Question: Why does bending a wafer stop the bonding front instead of helping it along?

A silicon wafer 775 µm thick is closing on a rigid flat wafer, with a work of adhesion W = 0.1 J/m². The bonding chuck holds the open part of the flexible wafer at a curvature K far ahead of the front. The front moves at speed V and has to push a fluid of viscosity μ out of the gap h. I would like to understand the balance

W = DK²/2 + 12μV ∫ dx/h,

where D is the bending stiffness. The sign of the bending term puzzles me. Every strip that bonds goes from curved to flat and gives up its bending energy, so shouldn't DK²/2 add to W? Where does the integral start, and at what curvature does my front stop? Can the balance be derived once from energy and once from forces, and what does each argument need?

Answer

The sign is right. Each unit of newly bonded area does release the bending energy DK²/2, but as the front advances the open wafer rotates against the couple of the chuck, and that costs DK². The net cost is DK²/2. Adhesion pays this cost and the viscous loss, and the front stops at K = √(2W/D). The integral starts where the gap equals a contact gap h_c, which is part of the model.

THE COMMON MODEL

Geometry. The front is straight, and forces, couples, energies and fluxes are counted per unit length of front. The rigid wafer is the plane z = 0, and the front advances along x. The motion is steady with V ≥ 0, so the gap depends on ξ = x − Vt, where t is time. A prime means d/dξ. The wafers are bonded for ξ ≤ 0. At ξ = 0 we have h = h′ = 0, and for ξ > 0 the gap increases with ξ. Slopes are small, so the curvature is h″. The temperature is uniform, and gravity and inertia are left out.

Wafer. The flexible wafer is elastic and is flat when unstressed. Bent to a cylinder of curvature h″, it stores the energy Dh″²/2 per unit area and carries the bending moment Dh″.

Chuck. The chuck acts far ahead of the front, a distance taken to infinity. It applies the couple DK, with K > 0, and no transverse force. Thus h″ → K and h‴ → 0 as ξ → ∞. A positive couple is one that tends to raise the slope at the far end.

Fluid. The fluid is incompressible and Newtonian, and it flows in the lubrication limit: its velocity u is along the gap, and its viscous stress is μ ∂u/∂z. It sticks to both walls, which have no velocity along x. The pressure p is measured from the ambient pressure and tends to zero far ahead.

Contact gap. The viscous law applies where h > h_c. In the tip region, where h < h_c, the fluid is expelled without resistance. Let ξ_c be the point at which h = h_c, and define

I = ∫ dξ/h, taken from ξ_c to ∞.   (1)

This dimensionless number is positive. It is finite because h ≥ h_c over the range and h grows as Kξ²/2 far ahead. The cutoff is needed: with h = h′ = 0 at the front and a bounded curvature, h is at most a constant times ξ², and the integral taken from ξ = 0 would diverge.

Both derivations use conservation of fluid volume. Let q = ∫ u dz be the flux through the gap in the frame of the rigid wafer. Then ∂h/∂t + ∂q/∂x = 0, which for steady motion reads (q − Vh)′ = 0. Both q and h vanish at the front, so

q = Vh.   (2)

The mean fluid velocity q/h therefore equals V at every section of the open gap.

DERIVATION 1: THE ENERGY BUDGET

Take the wafer and the fluid between two sections fixed in the laboratory, x = X₁ far behind the front and x = X₂ far ahead of it. At uniform temperature, the power P supplied from outside equals the rate of change of the stored free energy U plus the rate of dissipation Φ:

P = dU/dt + Φ.   (3)

We find the three terms separately.

Stored energy. Let g(ξ) be the elastic plus surface free energy per unit area, with its zero at flat, widely separated wafers. Far behind the front the wafer is flat and bonded, so g = −W. Far ahead it is open and bent, so g = DK²/2. Since U = ∫ g(x − Vt) dx between the fixed limits,

dU/dt = −V[g(X₂ − Vt) − g(X₁ − Vt)] → −V(DK²/2 + W).   (4)

The form of g near the front has dropped out, because that region moves along unchanged. Equation (4) contains the release of bending energy that you expected, with the same sign as the adhesion.

Supplied power. At X₁ the wafer is at rest and there is no fluid, so no work is done there. The rigid wafer is at rest too. The uniform ambient pressure does no net work, because the volume swept out by the descending wafer equals the volume of fluid leaving at X₂. For this route we take as a premise that the work of the excess pressure and of the transverse force at X₂ vanishes as X₂ recedes.

That leaves the couple. The slope at the fixed section X₂ changes at the rate

∂h′/∂t = −Vh″ → −VK.

The slope falls because the front approaches and the curved arc between it and X₂ gets shorter. The couple DK tends to raise the slope, so its power is negative:

P = (DK)(−VK) = −VDK².   (5)

The wafer does work on the chuck, at twice the rate at which it loses bending energy.

Dissipation. In the lubrication limit, the power dissipated per unit area is μ ∫ (∂u/∂z)² dz. Helmholtz's minimum dissipation theorem says that, among incompressible velocity fields with the same boundary velocities, the inertia-free flow of a Newtonian fluid dissipates least. Incompressibility fixes the flux at each section through (2), so we minimise section by section at fixed q, with u = 0 at z = 0 and z = h.

An integration by parts, in which the wall terms vanish, gives

q = ∫ u dz = −∫ (z − h/2)(∂u/∂z) dz.

The integral of (z − h/2)² across the gap is h³/12. The Cauchy–Schwarz inequality then gives

q² ≤ (h³/12) ∫ (∂u/∂z)² dz.

Equality holds when ∂u/∂z is proportional to z − h/2. The profile u = 6qz(h − z)/h³ has this property, vanishes at both walls and carries the flux q, so it is the minimiser. The dissipation per unit area is therefore 12μq²/h³, which by (2) is 12μV²/h. The tip region dissipates nothing, and we allow no other loss, so

Φ = 12μV² I.   (6)

The balance. Putting (4), (5) and (6) into (3) gives

−VDK² = −V(DK²/2 + W) + 12μV² I.

For a moving front we divide by V and rearrange:

W = DK²/2 + 12μV I.   (7)

For a front at rest, apply the same bookkeeping to a slow virtual advance through a distance s. The dissipated energy per unit advance, 12μVI, vanishes with the speed. Equilibrium requires the work of the chuck, −DK²s, to equal the change of stored energy, −(DK²/2 + W)s. This gives W = DK²/2, which is (7) at V = 0.

DERIVATION 2: LOCAL FORCE BALANCE

This route starts from the equations of equilibrium for the fluid and the plate and integrates them along the gap. Adhesion enters as a force.

Fluid. The balance of pressure and viscous stress is μ ∂²u/∂z² = p′, with p uniform across the gap. With u = 0 on both walls, the solution and its flux are

u = −p′z(h − z)/(2μ),   q = −h³p′/(12μ).

Combining this with (2), and using the absence of resistance in the tip region, we have

p′ = −12μV/h² for h > h_c,   p′ = 0 for h < h_c.   (8)

The pressure is continuous. It has a uniform value p_c in the tip region and falls from there to zero far ahead.

Adhesion. Let the surfaces attract each other with a bounded force per unit area σ(h) ≥ 0, which depends on the local gap and vanishes beyond a range δ. Define

S(h) = ∫ σ(y) dy, taken from y = 0 to h.

The work of adhesion is the work needed to separate unit area against this attraction, so S = W for h ≥ δ.

Plate. Treat the wafer as a thin plate at every ξ. Balance of forces and moments on a strip makes the second derivative of the bending moment equal to the upward load. The fluid pushes up and the adhesion pulls down, so for ξ > 0

Dh⁗ = p − σ(h).   (9)

The rigid wafer can push on the plate with a line force at ξ = 0, but we allow it no line couple. The bending moment is then continuous there. It is zero in the flat bonded part, so

h = h′ = h″ = 0 at ξ = 0.   (10)

First integral. Form the combination

J = Dh″²/2 − Dh′h‴ + ph − S(h).

On differentiating, the two terms in Dh″h‴ cancel, and S′ = σh′. What remains is

J′ = h′(−Dh⁗ + p − σ) + hp′.

The bracket vanishes by (9). Equation (8) then gives

J′ = −12μV/h for h > h_c,   J′ = 0 for h < h_c.   (11)

End values. At the front, (10) and S(0) = 0 give J = 0, whatever the line force and the tip pressure may be.

Far ahead, h approaches Kξ²/2 to leading order. Integrating (8) inward from infinity, and then (9) with h‴ → 0, gives the leading terms

p ≈ 16μV/(K²ξ³),   h‴ ≈ −8μV/(DK²ξ²).   (12)

Since h grows as ξ² and h′ as ξ, both ph and h′h‴ fall off as 1/ξ. Also h″ → K and S = W. Hence J → DK²/2 − W.

Integrating (11) from the front to infinity now gives

DK²/2 − W = −12μV I,

which is (7) again. Here the term DK²/2 is the end value of Dh″²/2, and its sign follows from the plate equation without any accounting of the chuck's work.

A resting front with a constant attraction provides a check that can be solved by hand. Put p = 0 and σ = σ₀ over 0 < ξ < b, where h(b) = δ. The solution of (9) that obeys (10) and has h‴(b) = 0 is

h = σ₀(4bξ³ − ξ⁴)/(24D).

Beyond b the plate is unloaded, so K = h″(b) = σ₀b²/(2D). The range is δ = σ₀b⁴/(8D). Therefore W = σ₀δ = σ₀²b⁴/(8D), and this equals DK²/2.

WHERE AND HOW THE FRONT STOPS

Define

K_c = √(2W/D).   (13)

Equation (7) becomes

V = D(K_c² − K²)/(24μI).   (14)

Because I is positive and finite, a steady front advances if K < K_c and is at rest if K = K_c. For K > K_c there is no steady front that advances or rests.

The number I depends on the shape of the gap, which changes with V. To show that the speed falls continuously to zero, we bound I, using the equations of the second route with short-ranged adhesion.

For δ < h_c, equation (11) keeps J at zero out to the edge of the adhesion zone, where S = W. At that edge

Dh″²/2 − Dh′h‴ + ph = W.

Let δ → 0 at fixed W, with p and h‴ at the edge remaining finite. The zone shrinks to the point ξ = 0, and h and h′ at its edge go to zero. The curvature just ahead of the front is then

h″(0⁺) = K_c,

at any speed. The front sets the curvature K_c, the chuck sets the curvature K, and the fluid pressure supplies the difference in bending moment.

By (8), p ≥ 0. Outside the adhesion zone, (9) then makes h‴ increase towards its far value of zero, so h‴ ≤ 0. The curvature therefore decreases from K_c to K. Since d(h′²)/dh = 2h″, and h′ = 0 at h = 0,

2Kh ≤ h′² ≤ 2K_c h.

Change the variable in (1) from ξ to h, so that I = ∫ dh/(hh′) from h_c to ∞. The two bounds on h′ give

√(2/(K_c h_c)) ≤ I ≤ √(2/(K h_c)).   (15)

Write k = K/K_c, so that W − DK²/2 = W(1 − k²), and define the speed

V₀ = (W/(12μ)) √(K_c h_c/2).

Then (7) and (15) give

V₀(1 − k²)√k ≤ V ≤ V₀(1 − k²).   (16)

The ratio of the two bounds tends to 1 as k → 1, and the speed vanishes linearly:

V ≈ 2V₀(1 − k).   (17)

The same change of variable bounds the tip pressure. By (8), p_c = 12μV ∫ dh/(h²h′) from h_c to ∞, and this integral is at most √(2/(K h_c))/(3h_c). With the upper bound on V,

p_c ≤ W(1 − k²)/(3h_c√k).   (18)

A balance of moments checks the coefficient in (17). Multiplying Dh⁗ = p by ξ and integrating by parts over the open gap gives

D(K_c − K) = ∫ ξp dξ.

To first order in V, the pressure may be computed on the resting shape h = K_c ξ²/2, which reaches h_c at the distance ℓ = √(2h_c/K_c). The pressure is 16μV/(K_c²ξ³) beyond ℓ and has the uniform value 16μV/(K_c²ℓ³) inside ℓ. The inner part contributes 8μV/(K_c²ℓ) to the moment, and the outer part contributes twice that. Thus

D(K_c − K) = 24μV/(K_c²ℓ).

With DK_c² = 2W and V₀ = WK_cℓ/(24μ), this is (17). To the same order, p_c = 2W(1 − k)/(3h_c).

NUMBERS FOR YOUR WAFER

Take a (001) wafer of thickness d = 775 µm, with the front advancing along [110]. In cylindrical bending, the strain along the front and the stress normal to the wafer are zero. For a cubic crystal, a strain ε along [110] together with a normal strain ε_z stores the energy density

½[(C₁₁ + C₁₂)/2 + C₄₄]ε² + C₁₂εε_z + ½C₁₁ε_z².

Zero normal stress gives ε_z = −C₁₂ε/C₁₁. The energy density is then ½E*ε², with

E* = (C₁₁ + C₁₂)/2 + C₄₄ − C₁₂²/C₁₁.

The size of ε is the curvature times the distance from the midplane, and integration through the thickness gives D = E*d³/12.

The compiled values for silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. They give E* = 169.6 GPa and D = 6.58 J. With W = 0.1 J/m², the front stops at

K_c = 0.174 m⁻¹,

a radius of curvature of 5.74 m. The chuck then applies a couple of 1.15 N·m per metre of front. At a distance L = 100 mm ahead of the resting front, the gap K_c L²/2 is 0.872 mm.

For the speed, take a model fluid with an assumed viscosity μ = 2 × 10⁻⁵ Pa·s and an assumed contact gap h_c = 100 nm. Then V₀ = 38.9 mm/s, and ℓ = 1.07 mm, which is 1.38 wafer thicknesses. The following values from (16) and (18) belong to this model, with the thin-plate equation applied down to the front.

At k = 0.98: V lies between 1.525 and 1.541 mm/s, and the bound on p_c is 13.3 kPa.

At k = 0.99: V lies between 0.7703 and 0.7742 mm/s, and the bound on p_c is 6.67 kPa.

At k = 0.999: V lies between 0.07773 and 0.07777 mm/s, and the bound on p_c is 0.667 kPa.

If the fluid is an isothermal ideal gas at ambient pressure p_a, its density in the tip is raised by the fraction p_c/p_a. The premise of incompressibility then requires p_c ≪ p_a, which near arrest means 1 − k ≪ 3h_c p_a/(2W). For an assumed p_a = 100 kPa, the right side is 0.15.

The bounds (16) confine the front speed to a band, plotted here against k together with the linear law (17) for your wafer, with W = 0.1 J/m² and the assumed μ = 2 × 10⁻⁵ Pa·s and h_c = 100 nm. As the chuck curvature approaches K_c, the band narrows and both bounds fall to zero along the linear law. The vertical line marks 1 − k = 0.15, and a gas can be treated as incompressible only well to the right of it.

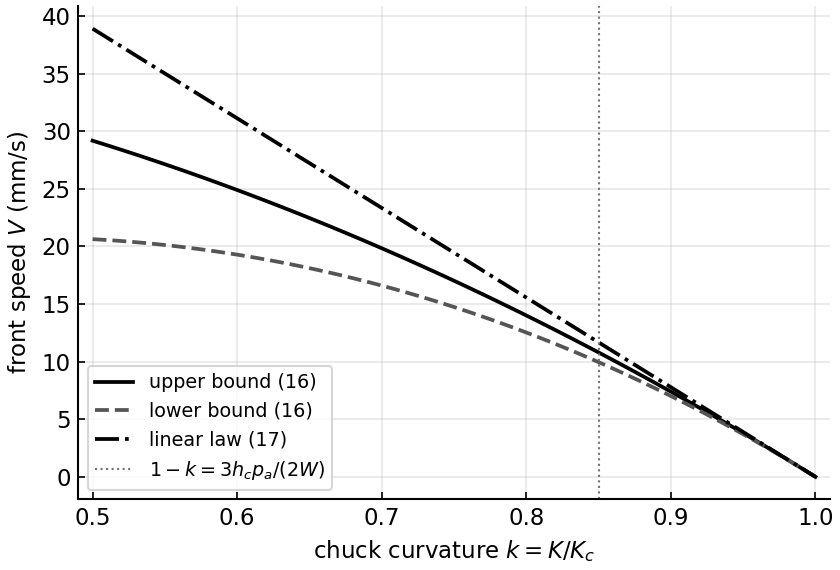

WHAT EACH ROUTE ASSUMES

Both routes assume the common model: a straight front in steady motion, small slopes, no inertia, a wafer that is flat when unstressed, a rigid partner, and a pure couple with K > 0 applied far ahead. Both assume incompressible lubrication flow without slip for h > h_c, no resistance for h < h_c, and no fluid left behind the front. Both take the existence of the steady profile as a premise, and neither determines h_c.

The energy route assumes in addition that W is the free energy released per unit bonded area, that viscous flow in the gap is the sole loss, and that the couple is the sole source of work in the limit of a distant section. It obtains the flow from the minimum dissipation theorem. It uses neither a law for the adhesive force nor a condition on the curvature at the front, and it needs the plate expressions for energy and moment just in the uniformly bent region far ahead. A further loss Γ per unit bonded area would add ΓV to Φ and replace W by W − Γ in (7). This route gives one relation between V and the shape of the gap, and it supplies no equation for that shape.

The force route assumes in addition that the thin-plate equation holds at every point, including the adhesion zone and the tip region. It assumes that the attraction is a function of the local gap with integral W, and that the contact line carries no couple. The form of σ(h) drops out of the result. In return for these stronger local premises, it gives differential equations for the pressure and the shape. It also derives, in (12), the decay of the pressure and transverse-force terms that the energy route takes as a premise.

The bounds (16) and (18) and the linear law (17) rest on the force route together with the limit δ → 0. The arrest curvature (13) follows from either route at V = 0, where the fluid is at rest, so it is independent of the assumed μ and h_c.